# Dissociation width of moving partials with unequal mobility

## Configuration and conventions

A dislocation in silicon glides on a {111} plane as two parallel Shockley partials joined by a ribbon of stacking fault. Thermal stress in a growing crystal acts on the pair through the traction on the glide plane. The steady width of the ribbon follows from four ingredients: the applied forces, the elastic repulsion, the fault energy and the two mobilities.

The $z$ axis runs along the dislocation line, the $y$ axis along the normal of the glide plane, and the pair moves towards $+x$. The leading partial is at $x_1$ and the trailing partial at $x_2$, so the width is

$$d=x_1-x_2>0 .$$

Index 1 denotes the leading partial and index 2 the trailing one. All forces and energies are taken per unit length of line, and a force is positive if it points towards $+x$. The symbols are:

- $f_1,f_2$: applied glide forces, uniform in space and constant in time, with $f_1+f_2>0$;
- $\gamma>0$: stacking-fault energy per unit area, independent of $d$ and of velocity;
- $K/d$ with $K>0$: magnitude of the elastic repulsion;
- $M_1,M_2>0$: mobilities, defined as velocity divided by total glide force per length.

The partials stay straight, and their inertia is left out of the equations of motion. A bound pair is a pair that moves with a finite, constant width. The result to be derived is

$$\boxed{\;\frac{K}{d}=\gamma-\frac{M_1f_1-M_2f_2}{M_1+M_2}\;}\tag{1}$$

with the condition that a bound pair exists if and only if the right side is positive.

## The 60° dislocation

Let the leading partial be the 90° partial and the trailing one the 30° partial, where the angle is measured between Burgers vector and line. With $b_p$ the length of either partial Burgers vector,

$$\mathbf b_1=b_p\,\hat{\mathbf x},\qquad
\mathbf b_2=b_p\left(\tfrac12\hat{\mathbf x}+\tfrac{\sqrt3}{2}\hat{\mathbf z}\right).$$

Their sum has length $\sqrt3\,b_p$ and makes an angle of 60° with the line.

In an isotropic medium with shear modulus $\mu$ and Poisson ratio $\nu$, a straight dislocation with edge component $b_x$ and screw component $b_z$ produces on its own glide plane, at distance $x$, the stresses

$$\sigma_{xy}=\frac{\mu b_x}{2\pi(1-\nu)x},\qquad
\sigma_{yz}=\frac{\mu b_z}{2\pi x}.$$

The Peach–Koehler glide force on a second parallel dislocation is $b_x\sigma_{xy}+b_z\sigma_{yz}$. The force of the trailing partial on the leading one is therefore $K/d$, with

$$K=\frac{\mu}{2\pi}\left[b_{1z}b_{2z}+\frac{b_{1x}b_{2x}}{1-\nu}\right]
=\frac{\mu b_p^2}{4\pi(1-\nu)}.\tag{2}$$

The screw product vanishes because the leading partial is pure edge. The edge product is $b_p^2/2$.

The applied in-plane traction is resolved into a component $\tau$ along the total Burgers vector and a component $\tau_\perp$ perpendicular to it. The corresponding unit vectors are

$$\hat{\mathbf e}=\tfrac{\sqrt3}{2}\hat{\mathbf x}+\tfrac12\hat{\mathbf z},\qquad
\hat{\mathbf e}_\perp=\tfrac12\hat{\mathbf x}-\tfrac{\sqrt3}{2}\hat{\mathbf z}.$$

Projection of the traction on the two Burgers vectors gives

$$f_1=b_p\left(\tfrac{\sqrt3}{2}\tau+\tfrac12\tau_\perp\right),\qquad
f_2=b_p\left(\tfrac{\sqrt3}{2}\tau-\tfrac12\tau_\perp\right).\tag{3}$$

The component $\tau$ pushes both partials equally. The component $\tau_\perp$ pushes them in opposite directions and cancels from the total force.

## First derivation: force balance on each partial

Three forces act on each partial. The applied force is $f_1$ or $f_2$. The elastic repulsion pushes the leading partial forward and the trailing partial back. The fault does the opposite: lengthening the ribbon by $\delta d$ costs the energy $\gamma\,\delta d$, so the fault pulls the leading partial back with force $\gamma$ and the trailing partial forward with the same force. The total forces are

$$F_1=f_1+\frac Kd-\gamma,\qquad F_2=f_2-\frac Kd+\gamma .\tag{4}$$

The linear mobility laws $\dot x_i=M_iF_i$ then read

$$\dot x_1=M_1\left(f_1+\frac Kd-\gamma\right),\qquad
\dot x_2=M_2\left(f_2-\frac Kd+\gamma\right).\tag{5}$$

A constant width requires $\dot x_1=\dot x_2=v$. Equating the two right sides and collecting the internal force $K/d-\gamma$ gives

$$(M_1+M_2)\left(\frac Kd-\gamma\right)=M_2f_2-M_1f_1 .$$

Division by $M_1+M_2$ and transfer of $\gamma$ to the right side yields equation (1).

The velocity follows from the sum of the forces. The internal forces cancel in $F_1+F_2=f_1+f_2$, while steady motion requires $F_i=v/M_i$. Hence

$$v\left(\frac1{M_1}+\frac1{M_2}\right)=f_1+f_2,\qquad
v=\frac{M_1M_2}{M_1+M_2}(f_1+f_2).\tag{6}$$

The existence condition follows from the sign of the left side of equation (1). For every finite width, $K/d$ is positive. If the right side is zero or negative, no finite $d$ satisfies the equation. If it is positive, exactly one $d$ does.

## Second derivation: dissipation principle and tilted energy

This derivation starts from energy and dissipation, and it obtains the width as the minimum of a function. The part of the energy that depends on the width is

$$E(d)=\gamma d-K\ln\frac d{d_r},\tag{7}$$

where $d_r$ is an arbitrary reference length that drops out on differentiation.

For isothermal, overdamped motion with a quadratic dissipation function, Onsager's variational principle states that the velocities at a given configuration minimise

$$\mathcal R=\Phi+\dot E-P .$$

Here $P=f_1\dot x_1+f_2\dot x_2$ is the power of the applied forces, and $\Phi$ is half the dissipated power. With friction coefficients $1/M_1$ and $1/M_2$ and no frictional coupling between the partials,

$$\Phi=\frac{\dot x_1^2}{2M_1}+\frac{\dot x_2^2}{2M_2}.$$

### Separation of translation and stretching

Define a centre weighted by the friction coefficients,

$$X=\frac{x_1/M_1+x_2/M_2}{1/M_1+1/M_2}=\frac{M_2x_1+M_1x_2}{M_1+M_2}.$$

Together with $d=x_1-x_2$ this inverts to

$$x_1=X+\frac{M_1}{M_1+M_2}d,\qquad x_2=X-\frac{M_2}{M_1+M_2}d .$$

In $\Phi$ the coefficient of the product $\dot X\dot d$ is

$$\frac1{M_1}\frac{M_1}{M_1+M_2}-\frac1{M_2}\frac{M_2}{M_1+M_2}=0 .$$

The coefficient of $\dot d^2/2$ is

$$\frac{M_1}{(M_1+M_2)^2}+\frac{M_2}{(M_1+M_2)^2}=\frac1{M_1+M_2}.$$

The dissipation function therefore splits into two independent parts,

$$\Phi=\frac12\left(\frac1{M_1}+\frac1{M_2}\right)\dot X^2+\frac{\dot d^2}{2(M_1+M_2)} .$$

The applied power splits in the same coordinates,

$$P=(f_1+f_2)\dot X+\Delta\,\dot d,\qquad
\Delta=\frac{M_1f_1-M_2f_2}{M_1+M_2}.\tag{8}$$

The quantity $\Delta$ is the generalised applied force that stretches the ribbon.

### Minimisation

With $\dot E=(\gamma-K/d)\dot d$, the function $\mathcal R$ is a sum of one convex quadratic in $\dot X$ and one in $\dot d$. The minimum over $\dot X$ reproduces the velocity in equation (6). The minimum over $\dot d$ gives

$$\frac{\dot d}{M_1+M_2}=\frac Kd-\gamma+\Delta .\tag{9}$$

The right side is the negative slope of a tilted energy,

$$W(d)=(\gamma-\Delta)\,d-K\ln\frac d{d_r},\qquad \dot d=-(M_1+M_2)\,W'(d).$$

Along the motion,

$$\dot W=W'(d)\,\dot d=-\frac{\dot d^2}{M_1+M_2}\le0 ,$$

so $W$ decreases until the width is stationary. Since $W''=K/d^2>0$, the function is strictly convex and has at most one stationary point, which is then its minimum. The condition $W'(d)=0$ reads

$$\frac Kd=\gamma-\Delta ,$$

which is equation (1).

If $\gamma-\Delta\le0$, then $W'(d)=\gamma-\Delta-K/d$ is negative for every finite $d$. The tilted energy has no minimum, and the width grows without bound. This is the same existence condition as before.

## Approach to the steady width and loss of binding

Let $G=\gamma-\Delta$ denote the right side of equation (1). For $G\ne0$, integration of equation (9) from an initial width $d_a$ gives the time $t$ at which the width is $d$:

$$(M_1+M_2)\,t=-\frac{d-d_a}{G}-\frac K{G^2}\ln\frac{K-Gd}{K-Gd_a}.\tag{10}$$

For $G>0$ the logarithm diverges as $d$ approaches $d_s=K/G$. The steady width is thus approached from either side and is not crossed. A small deviation $\delta$ from $d_s$ obeys

$$\dot\delta=-(M_1+M_2)\frac{K}{d_s^2}\,\delta,\qquad
t_r=\frac{d_s^2}{(M_1+M_2)K},$$

where $t_r$ is its decay time.

For $G=0$ the width grows as $d^2=d_a^2+2(M_1+M_2)Kt$. For $G<0$ the rate of separation tends to $(M_1+M_2)|G|$ at large $d$.

## Meaning of the mobility term

Write the applied forces as $f_1=f+g$ and $f_2=f-g$. Equation (1) becomes

$$\frac Kd=\gamma-g-\rho f,\qquad \rho=\frac{M_1-M_2}{M_1+M_2}.\tag{11}$$

The difference term $g$ acts on the width independently of the mobilities. The common force $f$ acts on it through the mobility contrast $\rho$. For a slower trailing partial, $\rho>0$, and a forward force $f>0$ widens the ribbon. For equal mobilities $\rho=0$, and the common force drops out.

In the limit $M_2\to0$ the stretching force tends to $\Delta=f_1$, and the velocity tends to zero. Equation (1) then becomes $f_1+K/d-\gamma=0$, the static balance of the leading partial against an immobile trailing one.

For the 60° dislocation, equation (3) gives $f=\sqrt3\,\tau b_p/2$ and $g=\tau_\perp b_p/2$. With $\tau_\perp=0$ and $\rho>0$, binding is lost at

$$\tau_c=\frac{2\gamma}{\sqrt3\,b_p\,\rho},\qquad
d=\frac{d_0}{1-\tau/\tau_c}\quad(0\le\tau<\tau_c),\qquad d_0=\frac K\gamma .\tag{12}$$

## Numerical model

The elastic constants of silicon are the compiled values of Oses (2018), with temperature not stated: $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The model medium is isotropic and has the Voigt averages

$$\mu=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad B=\frac{C_{11}+2C_{12}}3,\qquad
\nu=\frac{3B-2\mu}{2(3B+\mu)},$$

where $B$ is the bulk modulus. They give $\mu=$ 68.0 GPa and $\nu=$ 0.218.

The remaining parameters are assumed: a partial Burgers vector of length 0.22 nm, a fault energy of 0.06 J m⁻², a leading mobility of 0.1 m² N⁻¹ s⁻¹ and a trailing mobility of 0.025 m² N⁻¹ s⁻¹. All parameters are held fixed as the stress changes, and $\tau_\perp=0$. The widths and velocities below are therefore those of the model.

The steady width $d$ is plotted against the stress $\tau$ for the assumed mobility ratio $M_2=M_1/4$ and, for comparison, for $M_2=M_1$ and $M_2=4M_1$, with $M_1$ held at 0.1 m² N⁻¹ s⁻¹ and the other parameters as above. The ribbon widens increasingly steeply with stress if the trailing partial is the slower one, keeps its width if the mobilities are equal, and narrows if the trailing partial is the faster one.

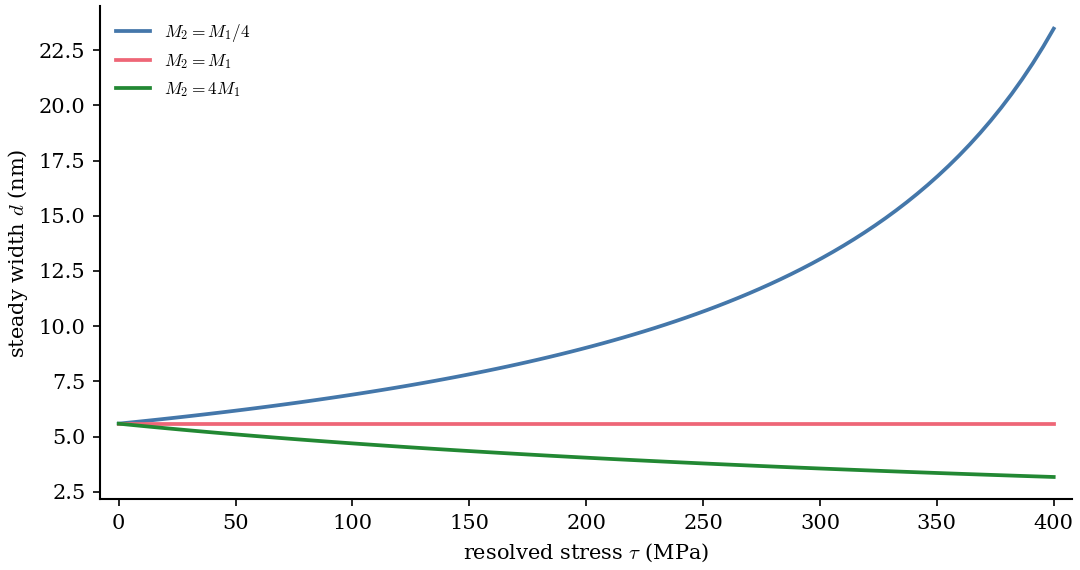

Equation (2) gives $K=$ 3.35 × 10⁻¹⁰ N, and the width without applied stress is $d_0=$ 5.58 nm. The mobility contrast is $\rho=$ 0.600. Equations (6) and (12) give the following steady states.

| $\tau$ (MPa) | $f$ (N/m) | $d$ (nm) | $v$ (m/s) |
|---:|---:|---:|---:|
| 10 | 0.00191 | 5.69 | 7.62 × 10⁻⁵ |
| 100 | 0.0191 | 6.90 | 7.62 × 10⁻⁴ |
| 300 | 0.0572 | 13.0 | 0.00229 |

At the lowest stress in the table, a small deviation of the width decays with $t_r=$ 7.74 × 10⁻⁷ s. During this time the pair advances by 0.0590 nm.

Binding is lost at $\tau_c=$ 525 MPa. At 600 MPa the right side of equation (1) is −0.00859 N/m. It is negative, so the model has no bound pair at this stress, and the rate of separation tends to 0.00107 m/s.

## What each route assumes

Both routes assume straight parallel partials, uniform and constant applied forces, a constant fault energy, a repulsion $K/d$, and constant positive mobilities. Neither includes inertia. Equation (1) does not depend on the isotropic expression for $K$ or on the Burgers vectors of the 60° dislocation; these enter through equations (2) and (3).

**Force balance.** This route assumes that the force on each partial is known separately, that the internal forces are equal and opposite, and that each velocity is proportional to the total force on that partial. The steady state is imposed by setting the velocities equal. No energy function or variational principle is required. The algebra gives the width and its existence condition, while stability requires the time-dependent difference of the two velocity laws.

**Dissipation principle.** This route assumes isothermal, overdamped motion to which Onsager's principle applies, an internal energy that depends on the positions through $d$, and a quadratic dissipation function without a term in $\dot x_1\dot x_2$. The mobilities enter as inverse friction coefficients. Equality of the velocities is not imposed: it results from the descent of $W$ to its minimum. Existence and stability follow together from the convexity of $W$ and the sign of $\gamma-\Delta$.